**Nilufar:** Let's follow one signal photon. A chirped 790 nm pump pulse splits into pairs at 1580 nm, and our photon's idler partner sits one standard deviation above its central frequency, $\nu_i=+\sigma_i$. That's the purple photon.

**Tomasi:** The pump's group-delay dispersion $\beta$ is negative, so our photon comes early, by $|\beta|\sigma_i$ on average. A green one, with its partner at $-\sigma_i$, comes equally late. The herald clicks without telling us which.

**Nilufar:** So we send our photon through an element with the opposite dispersion, $D=-\beta$. Panel (a) shows the repair: at the dotted line its band is narrowest. The chirp is gone, and the heralded photon is pure.

**Tomasi:** I see a shorter photon there, but not a purer one.

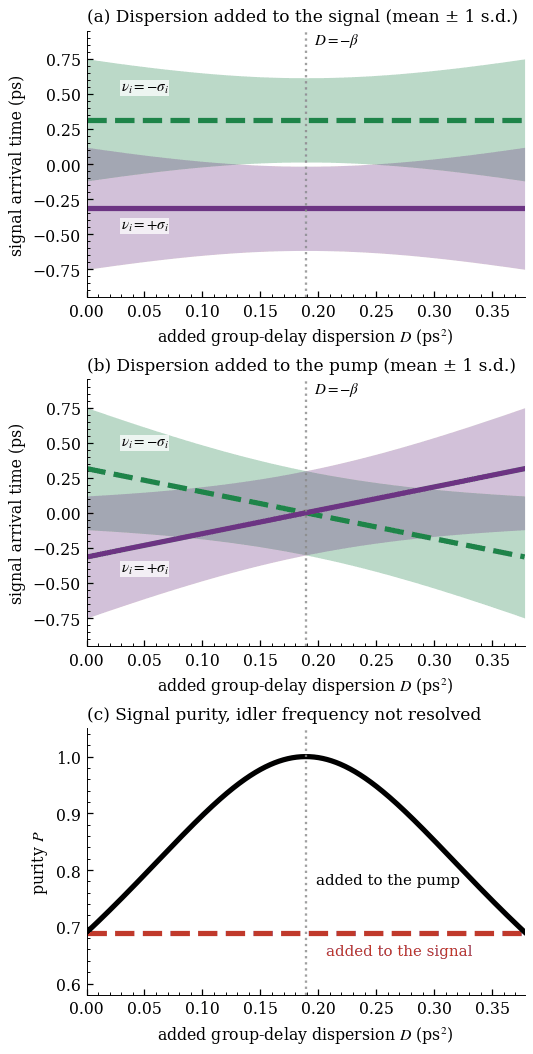

**Nilufar:** What else could purity need? The bands in (b), where the element acts on the pump instead, are just as narrow at the dotted line.

**Tomasi:** Exactly, so width can't be what distinguishes the panels. Follow the centre lines to the dotted line, first in (a), then in (b).

**Nilufar:** In (a) they stay parallel. In (b) they meet. So in (a) our photon has been compressed around the wrong arrival time, and its delay still reveals its partner's frequency.

**Tomasi:** That settles it. But why does our element never move the purple line?

**Nilufar:** It delays each signal frequency offset $\nu_s$ by $D\nu_s$. In this Gaussian model the signal spectrum is centred on zero whatever the idler does, so the average shift vanishes. On the pump, the same element acts on the sum of the two frequencies. The delay becomes $D(\nu_s+\nu_i)$, and its average, $D\nu_i$, depends on the partner.

**Tomasi:** Then the purple line's slope in (b) is $\sigma_i$ itself. It climbs about 0.63 ps over 0.38 ps², so $\sigma_i\approx1.7$ rad/ps. A timing plot has given us the idler's bandwidth.

**Nilufar:** Can it give the purity too? For these Gaussians, $P=1/\sqrt{1+r^2}$, where $r$ is the spread of delays divided by the photon's shortest duration, both as standard deviations.

**Tomasi:** Both are in (a). Compare the purple line's distance from zero with the half-height of its band at the dotted line.

**Nilufar:** Nearly equal. So $r\approx1$ and $P\approx1/\sqrt2\approx0.71$. The red line in (c) runs just below that, all the way across.

**Tomasi:** It has to be flat: a lossless element acting on the signal alone can reshape our photon, but can't remove its entanglement with the idler.

**Nilufar:** And if we keep adding dispersion to the pump, past the dotted line?

**Tomasi:** Follow purple to the right edge of (b), then look at the black curve above that same $D$ in (c).

**Nilufar:** Our early photon has become a late one, and the purity is back where it started. Either order of arrival gives the partner away equally well.